# Inferring oxide thickness and permittivity from sidewall capacitance

A floating gate with a vertical sidewall stands on a high-voltage oxide. The thickness $t$ of that oxide and the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ around the sidewall are unknown. Capacitances of gates with different heights $h$ will supply both.

## The readings

Three gates share the same oxide and surroundings. Each reading is the capacitance between one sidewall and the horizontal electrode below, per unit width along the gate edge, with the contributions of the gate's other faces removed. The values are made for this exercise and rounded to one decimal.

| Gate | Height $h_i$ (nm) | Reading $C_i$ (pF/m) |
|---|---:|---:|
| 1 | 50 | 27.5 |
| 2 | 100 | 39.4 |
| 3 | 200 | 52.7 |

Rounding leaves an error of at most 0.05 pF/m in each reading. Gates 1 and 3 will determine the unknowns; gate 2 is held back as a check.

## Step 1: Build the model

The premises are these:

- The gate and the electrode are conductors with a potential difference $V$.
- One uniform permittivity $\varepsilon$ applies along all the field lines, including their path through the oxide.
- The sidewall runs from height $t$ to height $t+h$. Its plane, continued downward, meets the electrode at a line $O$.
- Field lines from the sidewall are quarter circles centred on $O$, with constant field strength along each. The electrode extends at least $t+h$ from $O$.

**Predict:** which part of the sidewall carries the greatest charge density?

A line leaving at height $r$ has length $\pi r/2$, so its field strength is

$$E(r)=\frac{V}{\pi r/2}=\frac{2V}{\pi r}.$$

The charge density $\varepsilon E$ is therefore greatest at the lower edge. Adding the charge over the sidewall and dividing by $V$ gives

$$C=\int_t^{t+h}\frac{2\varepsilon}{\pi r}\,dr
=A\ln\!\left(1+\frac{h}{t}\right),\qquad A=\frac{2\varepsilon}{\pi}.$$

The stored energy gives the same result. With $W=CV^2/2$,

$$C=\frac{1}{V^2}\int_t^{t+h}\!\int_0^{\pi/2}\varepsilon E^2\,r\,d\theta\,dr
=\frac{2\varepsilon}{\pi}\ln\!\left(1+\frac{h}{t}\right).$$

## Step 2: Remove one unknown

**Predict:** what combination of two readings no longer contains $\varepsilon$?

Their ratio does not, because $A$ cancels:

$$\rho=\frac{C_3}{C_1}=\frac{\ln(1+h_3/t)}{\ln(1+h_1/t)}.$$

Before solving for $t$, check that there is one solution. Write $L_i=\ln(1+h_i/t)$ and define the sensitivity

$$s_i=-\frac{\partial\ln L_i}{\partial\ln t}
=\frac{h_i}{(t+h_i)L_i}.$$

Since $h_i/(t+h_i)=1-e^{-L_i}$,

$$s_i=\frac{1-e^{-L_i}}{L_i}=\int_0^1e^{-L_iu}\,du.$$

A taller gate has a larger $L_i$, which makes the integrand smaller at every $u>0$. Hence $s_1>s_2>s_3>0$, and

$$\frac{d\ln\rho}{d\ln t}=s_1-s_3>0.$$

The ratio rises steadily with $t$, from 1 as $t\to0$ to $h_3/h_1$ as $t\to\infty$. Any ratio between these limits fixes one thickness. Here $\rho=$ 1.916, which lies between 1 and 4.0.

## Step 3: Solve for both parameters

With $\xi=t/h_1$, the equation to solve is

$$\ln\!\left(1+\frac{h_3/h_1}{\xi}\right)-\rho\ln\!\left(1+\frac1\xi\right)=0.$$

Its root is $\xi=$ 0.4025, so

$$t=h_1\xi,\qquad \varepsilon_r=\frac{\pi C_3}{2\varepsilon_0\ln(1+h_3/t)}.$$

The inferred values are $t=$ 20.12 nm and $\varepsilon_r=$ 3.908. Putting them back into the formula reproduces the readings of gates 1 and 3.

## Step 4: Carry the errors through

**Predict:** if $C_1$ and $C_3$ are both too high by the same small percentage, which parameter absorbs the error?

Let $\delta_i=dC_i/C_i$. Differentiating $\ln C_i=\ln A+\ln L_i$ gives, to first order,

$$\delta_i=\frac{d\varepsilon}{\varepsilon}-s_i\frac{dt}{t}.$$

Subtract the equation for gate 1 from that for gate 3, then eliminate $dt$:

$$\frac{dt}{t}=\frac{\delta_3-\delta_1}{s_1-s_3},\qquad
\frac{d\varepsilon}{\varepsilon}=\frac{s_1\delta_3-s_3\delta_1}{s_1-s_3}.$$

For $\delta_1=\delta_3$ the thickness is unchanged, and the permittivity takes the whole error.

Rounding errors need not be equal. At the solution, $s_1=$ 0.571 and $s_3=$ 0.380, so a relative difference between the two errors is multiplied by $1/(s_1-s_3)=$ 5.23 in the thickness.

**Predict:** which combination of rounding errors makes $t$ largest?

The signs above answer this: $C_3$ must be at its upper limit and $C_1$ at its lower limit. The same combination makes $\varepsilon$ largest. Reversing both errors makes both parameters smallest. Since these signs hold throughout the rounding ranges, solving the full equations at the two combinations gives the complete intervals:

| Parameter | Lowest | From the readings | Highest |
|---|---:|---:|---:|
| $t$ (nm) | 19.84 | 20.12 | 20.42 |
| $\varepsilon_r$ | 3.883 | 3.908 | 3.933 |

For comparison, the first-order formula gives a largest thickness error of

$$|dt|_{\max}=t\,\frac{|\delta_1|_{\max}+|\delta_3|_{\max}}{s_1-s_3},$$

or 0.29 nm. Half the width of the full interval is 0.29 nm.

The specification of the oxide can now be disclosed: its nominal thickness is 20 nm. This lies inside the inferred interval, so the readings are compatible with it.

## Step 5: Test the gate held back

**Predict:** will the calculated capacitance of gate 2 inherit the magnified error of $t$?

The model gives $C_2^{\rm calc}=A\ln(1+h_2/t)=$ 39.36 pF/m. For its error, insert the two parameter errors into $d\varepsilon/\varepsilon-s_2\,dt/t$:

$$\frac{dC_2^{\rm calc}}{C_2^{\rm calc}}
=\frac{s_2-s_3}{s_1-s_3}\,\delta_1
+\frac{s_1-s_2}{s_1-s_3}\,\delta_3.$$

Both weights are positive and their sum is 1. The relative error is thus a weighted mean of the two data errors, without magnification.

The first-order error limit of the calculated value is 0.053 pF/m. The calculated and measured values differ by 0.042 pF/m, which is less than the sum of this limit and the reading's own rounding limit. Gate 2 agrees with the model within the errors.

The curve for gate 2 passes almost exactly through the crossing of the other two, which lies at $t=$ 20.12 nm and $\varepsilon_r=$ 3.908. Each curve shows the permittivity that one reading requires, $\varepsilon_r=\pi C_i/[2\varepsilon_0\ln(1+h_i/t)]$, as $t$ is varied with that gate's height and reading held fixed.

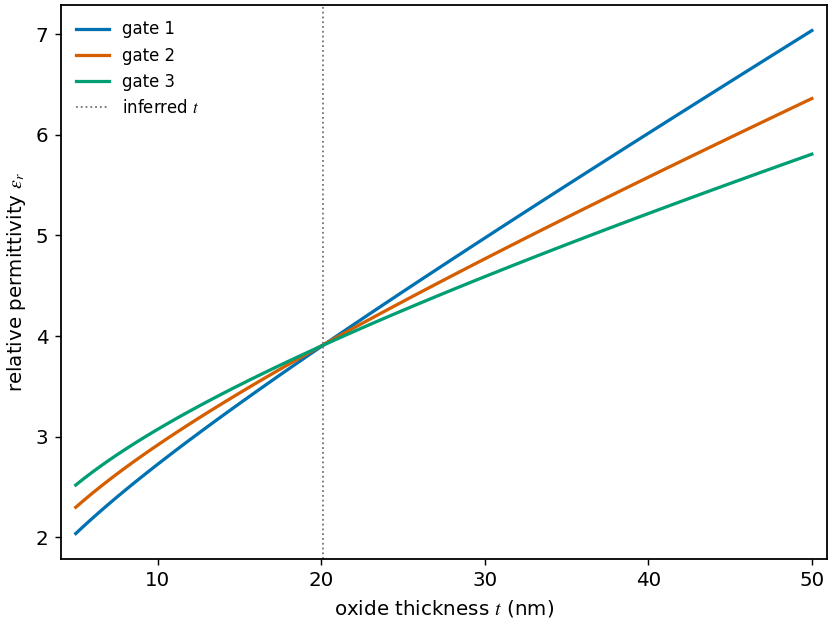

## Step 6: Choose the better pair

**Predict:** would gates 2 and 3 determine the thickness more tightly than gates 1 and 3?

Replace gate 1 by gate 2 in the first-order error formula. The largest thickness error becomes 0.52 nm, compared with 0.29 nm for the original pair. The sensitivities of gates 2 and 3 lie closer together, so their ratio holds less information about $t$. For these readings, the pair with the greater contrast in height gives the tighter thickness.